\section*{Thermal runaway of activated oxide-channel conduction}

\subsection*{Premises and result}

A transistor channel at uniform absolute temperature $T$ carries the current
\begin{equation}
I(V,T)=I_\infty(V)\,e^{-E_a/(kT)},\qquad E_a>0. \label{current}
\end{equation}
Here $k$ is the Boltzmann constant and $E_a$ is the activation energy per carrier. The gate bias is constant, and the drain voltage $V$ is held fixed while the temperature relaxes. All of the electrical power $P=VI$ heats the channel. The heat leaves through a thermal resistance $R$, in kelvin per watt, to an ambient at temperature $T_0$. The quantities $E_a$ and $R$ do not depend on $T$ or $V$. The product $VI_\infty(V)$ is continuous, vanishes at $V=0$ and increases strictly and without bound as $V$ is raised.

Under these premises the steady temperature has turning points as a function of voltage if and only if
\begin{equation}
E_a>4kT_0. \label{criterion}
\end{equation}
The stable low-temperature branch then ends at the temperature and dissipated power
\begin{equation}
T_c=\frac{E_a}{2k}\left[1-\sqrt{1-\frac{4kT_0}{E_a}}\,\right],\qquad
P_c=\frac{kT_c^2}{RE_a}. \label{result}
\end{equation}
At any higher fixed voltage the channel heats up until it reaches a separate hot branch. If $E_a\le 4kT_0$, there is one steady temperature at each voltage, and it is stable.

\subsection*{Problem 1: The heat balance as a single curve}

Let the channel have a constant heat capacity $C>0$. Define
\begin{equation}
\theta=\frac{kT}{E_a},\qquad \theta_0=\frac{kT_0}{E_a},\qquad
p=\frac{Rk}{E_a}\,VI_\infty(V). \label{scaled}
\end{equation}
Show that the temperature obeys
\begin{equation}
RC\,\frac{d\theta}{dt}=e^{-1/\theta}\,[\,p-g(\theta)\,],\qquad
g(\theta)=(\theta-\theta_0)\,e^{1/\theta}, \label{dynamics}
\end{equation}
so that the steady states at a given voltage are the solutions of $g(\theta)=p$.

\paragraph{Solution.}
The stored heat changes at the rate at which power enters minus the rate at which it leaves:
\begin{equation}
C\frac{dT}{dt}=VI_\infty(V)\,e^{-E_a/(kT)}-\frac{T-T_0}{R}.
\end{equation}
Multiplication by $Rk/E_a$ turns the left side into $RC\,d\theta/dt$. The first term on the right becomes $p\,e^{-1/\theta}$, and the second becomes $\theta-\theta_0$. Hence
\begin{equation}
RC\,\frac{d\theta}{dt}=p\,e^{-1/\theta}-(\theta-\theta_0).
\end{equation}
Taking out the factor $e^{-1/\theta}$ gives Eq.~(\ref{dynamics}). This factor is positive, so the rate vanishes exactly where $g(\theta)=p$.

The voltage enters through $p$ alone, and $p$ increases strictly with $V$. The curve $g(\theta)$ therefore gives the drive needed to hold the channel at a chosen temperature. It starts from $g(\theta_0)=0$, which is the unheated channel at $V=0$. For $p>0$ each steady state has $\theta>\theta_0$, because $g$ must be positive there.

\subsection*{Problem 2: Where the curve turns}

Show that $g$ has a local maximum at $\theta_-$ and a local minimum at $\theta_+$, with
\begin{equation}
\theta_\pm=\tfrac12\left[1\pm\sqrt{1-4\theta_0}\,\right], \label{roots}
\end{equation}
if $\theta_0<1/4$, and that $g$ increases strictly for $\theta\ge\theta_0$ if $\theta_0\ge 1/4$.

\paragraph{Solution.}
The product rule gives
\begin{equation}
g'(\theta)=e^{1/\theta}\left[1-\frac{\theta-\theta_0}{\theta^2}\right]
=\frac{e^{1/\theta}}{\theta^2}\left(\theta^2-\theta+\theta_0\right). \label{slope}
\end{equation}
The prefactor is positive, so the sign of $g'$ is that of the quadratic $\theta^2-\theta+\theta_0$. Its discriminant is $1-4\theta_0$.

For $\theta_0>1/4$ the quadratic has no real root and is positive. For $\theta_0=1/4$ it equals $(\theta-1/2)^2$, which vanishes at one point without changing sign. In both cases $g$ increases strictly. It also grows without bound, because $e^{1/\theta}\to1$ as $\theta\to\infty$. Each $p\ge0$ then has one steady state.

For $\theta_0<1/4$ the two roots in Eq.~(\ref{roots}) are real and distinct. Their sum is 1 and their product is $\theta_0$, so both are positive. A root satisfies
\begin{equation}
\theta_\pm-\theta_0=\theta_\pm^2>0, \label{identity}
\end{equation}
so both lie above $\theta_0$ and belong to the heated channel. The quadratic is positive below $\theta_-$, negative between the roots and positive above $\theta_+$. Thus $g$ rises from zero to a maximum at $\theta_-$, falls to a positive minimum at $\theta_+$, and then rises without bound. For $p$ between $g(\theta_+)$ and $g(\theta_-)$ there are three steady states.

The condition $\theta_0<1/4$ is Eq.~(\ref{criterion}), and $T_c=E_a\theta_-/k$ is the first part of Eq.~(\ref{result}).

\subsection*{Problem 3: Stability and the end of the cold branch}

Define the thermal loop gain of a steady state as $\lambda=R\,(\partial P/\partial T)_V$. Show that
\begin{equation}
\lambda=\frac{E_a(T-T_0)}{kT^2}\le\frac{E_a}{4kT_0}, \label{gain}
\end{equation}
that small deviations change as $e^{(\lambda-1)t/(RC)}$, and that for $E_a>4kT_0$ a channel whose drive exceeds $g(\theta_-)$ leaves the cold branch for the hot one.

\paragraph{Solution.}
At fixed voltage, Eq.~(\ref{current}) gives $(\partial P/\partial T)_V=PE_a/(kT^2)$. A steady state has $RP=T-T_0$, and the product is the first part of Eq.~(\ref{gain}). The bound follows from
\begin{equation}
\frac{1}{4T_0}-\frac{T-T_0}{T^2}=\frac{(T-2T_0)^2}{4T_0T^2}\ge0. \label{square}
\end{equation}
This explains the factor 4 in the criterion: the gain can exceed 1 at some temperature if and only if $E_a/(4kT_0)>1$.

For a small deviation $\delta T$ from a steady state, the linearised heat balance is
\begin{equation}
RC\,\frac{d\,\delta T}{dt}=(\lambda-1)\,\delta T .
\end{equation}
The deviation decays for $\lambda<1$ and grows for $\lambda>1$. In scaled form $\lambda=(\theta-\theta_0)/\theta^2$, so Eq.~(\ref{slope}) reads $g'=e^{1/\theta}(1-\lambda)$. Rising parts of the curve are stable, and the falling part between $\theta_-$ and $\theta_+$ is unstable.

Now start with a cold channel and raise the voltage in steps, waiting after each step until the temperature has settled. While $p<g(\theta_-)$, the new cold steady state lies above the old one. Between the two, $g(\theta)<p$, so Eq.~(\ref{dynamics}) gives a positive rate, and the channel moves up to the new state.

Once $p>g(\theta_-)$, the bracket $p-g(\theta)$ is positive for all $\theta$ from $\theta_0$ to $\theta_+$, because $g(\theta_-)$ is the largest value of $g$ on that interval. The temperature rises past $\theta_-$ and $\theta_+$ and approaches the one solution of $g(\theta)=p$ that lies above $\theta_+$. The cold branch has therefore ended at $\theta_-$. Exactly at $p=g(\theta_-)$ the rate is positive on both sides of $\theta_-$, so an upward disturbance of any size is enough to start the runaway.

For $E_a\le4kT_0$ the bracket is positive below the single steady state and negative above it. The channel then returns to that state from either side.

\subsection*{Problem 4: Power, current and voltage at the turning point}

Let $E_a>4kT_0$. Show that the second part of Eq.~(\ref{result}) holds, that $T_0<T_c<2T_0$, and that self-heating has raised the current at the turning point by the factor
\begin{equation}
\frac{I(V_c,T_c)}{I(V_c,T_0)}=e^{T_c/T_0}. \label{ratio}
\end{equation}
For an ohmic channel with conductance $G_0$ at $T_0$, show that the threshold voltage is
\begin{equation}
V_c=\sqrt{\frac{P_c}{G_0}}\;e^{-T_c/(2T_0)}. \label{voltage}
\end{equation}

\paragraph{Solution.}
In kelvin, Eq.~(\ref{identity}) for the lower root reads
\begin{equation}
T_c-T_0=\frac{kT_c^2}{E_a}. \label{rise}
\end{equation}
The steady heat flow is $P_c=(T_c-T_0)/R$, which gives the stated power. Since the right side of Eq.~(\ref{rise}) is positive, $T_c>T_0$. The lower root also has $\theta_-<1/2$, so $\theta_0=\theta_-(1-\theta_-)>\theta_-/2$, which means $T_c<2T_0$.

The logarithm of the current ratio is
\begin{equation}
\frac{E_a}{k}\left(\frac1{T_0}-\frac1{T_c}\right)
=\frac{E_a(T_c-T_0)}{kT_0T_c}=\frac{T_c}{T_0},
\end{equation}
where the last step uses Eq.~(\ref{rise}). The bounds on $T_c$ place the ratio between $e$ and $e^2$.

Two powers must be kept apart. The power $P_c$ is dissipated in the heated channel. The cold power $V_cI(V_c,T_0)$ is what the same voltage would produce if the channel stayed at $T_0$, and it equals $P_ce^{-T_c/T_0}$. In an ohmic channel the cold power is $G_0V_c^2$, and solving for $V_c$ gives Eq.~(\ref{voltage}).

Because $T_c>T_0$, Eq.~(\ref{rise}) also shows that $kT_0^2/E_a$ is a lower bound for the temperature rise at the turning point. The true rise is larger by the factor $(T_c/T_0)^2$.

\subsection*{Problem 5: An ambient warmed by the logic below}

Logic circuits beneath the oxide transistor raise $T_0$, while the function $I_\infty(V)$ and the values of $E_a$ and $R$ stay the same. For an ohmic channel with $E_a>4kT_0$, show that
\begin{equation}
\frac{dP_c}{dT_0}=\frac1R\left[\frac1{\sqrt{1-4kT_0/E_a}}-1\right]>0,\qquad
\frac{d\ln V_c}{dT_0}=-\frac1{2(T_c-T_0)}. \label{ambient}
\end{equation}
The channel tolerates more power but less voltage.

\paragraph{Solution.}
Differentiating the lower root in Eq.~(\ref{roots}) gives
\begin{equation}
\frac{dT_c}{dT_0}=\frac{d\theta_-}{d\theta_0}=\frac1{\sqrt{1-4\theta_0}}.
\end{equation}
With $P_c=(T_c-T_0)/R$ this is the first part of Eq.~(\ref{ambient}). It is positive because the square root lies between 0 and 1.

The threshold drive is $p_c=g(\theta_-)$. Its logarithm is $\ln(\theta_--\theta_0)+1/\theta_-$. A change of $\theta_0$ acts directly and through $\theta_-$. The second contribution vanishes, because $g$ is stationary with respect to $\theta$ at $\theta_-$. The direct one gives
\begin{equation}
\frac{d\ln p_c}{d\theta_0}=-\frac1{\theta_--\theta_0}. \label{drive}
\end{equation}
For an ohmic channel $I_\infty$ is proportional to $V$, so $p$ is proportional to $V^2$ with a factor that does not contain $T_0$. Hence $d\ln V_c=\tfrac12\,d\ln p_c$, and the return to kelvin gives the second part of Eq.~(\ref{ambient}).

A warmer ambient makes the channel more conductive before any self-heating, so a lower voltage delivers the power needed to reach the turning point. A power limit measured at one ambient temperature therefore does not translate into a fixed voltage limit.

\subsection*{Problem 6: A series resistor that removes the turning point}

An ohmic channel of conductance $G(T)=G_0e^{(E_a/k)(1/T_0-1/T)}$ is fed from a fixed source voltage $V_s$ through a constant resistor $R_s$. The resistor does not heat the channel. For $E_a>4kT_0$, show that no turning point exists at any $V_s$ if
\begin{equation}
G_0R_s\ge\frac{E_a-4kT_0}{E_a+4kT_0}. \label{load}
\end{equation}

\paragraph{Solution.}
Write $x=GR_s$. The channel receives the voltage $V_s/(1+x)$, so its power is
\begin{equation}
P=\frac{V_s^2\,G}{(1+x)^2},\qquad
\frac{d\ln P}{d\ln G}=1-\frac{2x}{1+x}=\frac{1-x}{1+x}.
\end{equation}
Since $d\ln G/dT=E_a/(kT^2)$, the loop gain at fixed source voltage is
\begin{equation}
\lambda_s=\frac{1-x}{1+x}\;\frac{E_a(T-T_0)}{kT^2}. \label{loadedgain}
\end{equation}
The source voltage needed for a steady temperature $T$ follows from $T-T_0=RP$:
\begin{equation}
V_s^2=\frac{(T-T_0)(1+x)^2}{RG},\qquad
\frac{d\ln V_s^2}{dT}=\frac{1-\lambda_s}{T-T_0}.
\end{equation}
If $\lambda_s<1$ for all $T>T_0$, then $V_s$ increases strictly with $T$ and there is no turning point.

For $T>T_0$ the channel conducts better than at $T_0$, so $x>G_0R_s$. If $x\ge1$, Eq.~(\ref{loadedgain}) gives $\lambda_s\le0$. If $x<1$, the first factor is positive and decreases with $x$, so condition (\ref{load}) makes it smaller than $4kT_0/E_a$. By Eq.~(\ref{gain}) the second factor is at most $E_a/(4kT_0)$. Their product is below 1, which completes the proof.

The resistor works because it lowers the channel voltage as the current grows. At $x=1$ the channel takes the largest power that this source can deliver to it, and further heating of the channel reduces that power.

\subsection*{Problem 7: Trap-limited ZnO channel at 300 K}

A trap-limited ZnO channel above logic has an activation energy of 0.2 eV and an ambient temperature of 300 K. Its thermal resistance is assumed to be 5 × 10⁵ K/W. The channel is assumed to be ohmic, with a cold conductance of 0.01 mA/V at this ambient temperature. Show that the cold branch ends at 354 K, at a dissipated power of 0.108 mW and a drain voltage of 1.82 V. Find the approach to this point, the effect of an ambient at 310 K, and a series resistor that removes the turning point.

\paragraph{Solution.}
The criterion compares $E_a$ with $4kT_0$, which is 0.103 eV. The activation energy is larger, so a turning point exists. Here $\theta_0$ is 0.129, and Eq.~(\ref{roots}) gives 0.153 for $\theta_-$. Multiplication by $E_a/k$, which is 2321 K, yields the stated $T_c$.

The temperature rise at the turning point is 54.0 K. The lower bound $kT_0^2/E_a$ from Problem 4 is 38.8 K. Both follow from the activation energy and the ambient temperature, without the assumed thermal resistance. Division of the rise by $R$ gives the stated $P_c$.

Self-heating has raised the current by the factor 3.25. The cold power at the threshold is therefore 0.0332 mW, and Eq.~(\ref{voltage}) gives the stated voltage. The power and the voltage rest on the assumed $R$ and $G_0$ and are results of the model.

Below the threshold the steady temperature solves $g(\theta)=(V/V_c)^2g(\theta_-)$ on the interval from $\theta_0$ to $\theta_-$. The numerical roots give:

\begin{center}
\begin{tabular}{ccc}
$V/V_c$ & $T-T_0$ (K) & loop gain $\lambda$ \\ \hline
0.5 & 4.67 & 0.117 \\
0.8 & 15.5 & 0.362 \\
0.95 & 30.7 & 0.652 \\
1 & 54.0 & 1
\end{tabular}
\end{center}

At 0.95 of the threshold voltage the temperature rise is still less than two thirds of its value at the turning point. The remaining part is covered in the last small step of voltage, because the slope $dT/dV$ diverges where $g'$ vanishes.

Let the logic now warm the ambient to 310 K. The turning point moves to 369 K. The power there rises to 0.117 mW, while the threshold voltage falls to 1.67 V, a reduction of 8.51 percent. The local slope from Eq.~(\ref{ambient}) at the original ambient is a reduction of 0.926 percent per kelvin. A drain voltage between the two thresholds has a cold steady state at 300 K and none at 310 K, so heat from the logic alone can start the runaway.

The lowering of the threshold voltage by a warmer ambient, derived in Problem 5, is seen in the drain voltage that holds the channel at a given temperature rise, plotted for both ambients with $E_a$ = 0.2 eV, $R$ = 5 × 10⁵ K/W and a conductance of 0.01 mA/V at 300 K. Each curve climbs along the stable cold branch to its maximum, the turning point, and then falls along the unstable states. The horizontal line at 1.74 V meets the curve for 300 K but passes above the maximum of the one for 310 K.

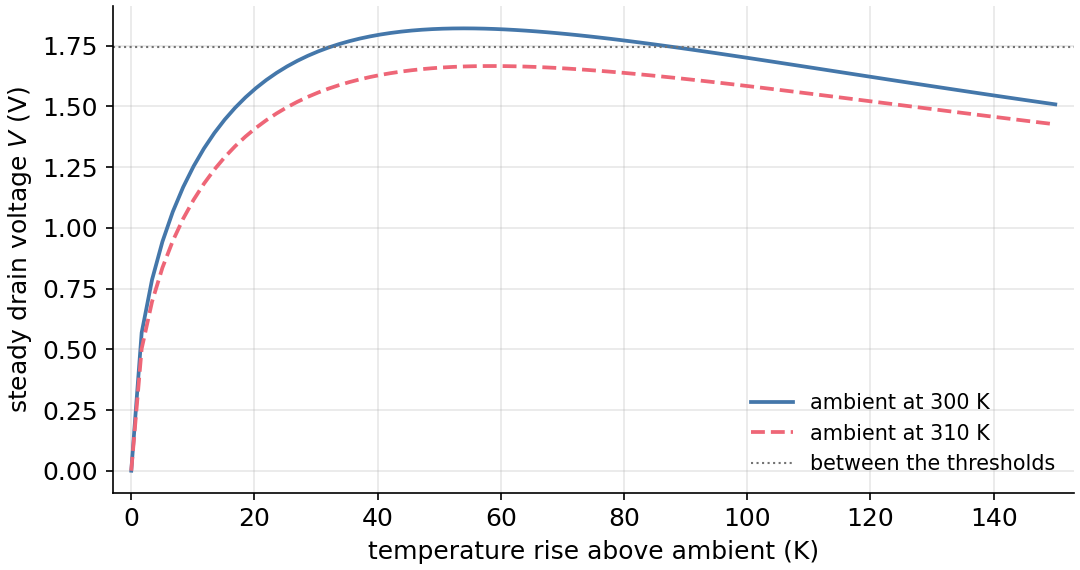

For the original ambient, Eq.~(\ref{load}) asks for $G_0R_s$ of at least 0.318, which is a resistor of 31.8 k$\Omega$. With this resistor the largest value of the loop gain in Eq.~(\ref{loadedgain}) is 0.148. It lies below 1, so the steady temperature rises continuously with the source voltage and the cold branch has no end.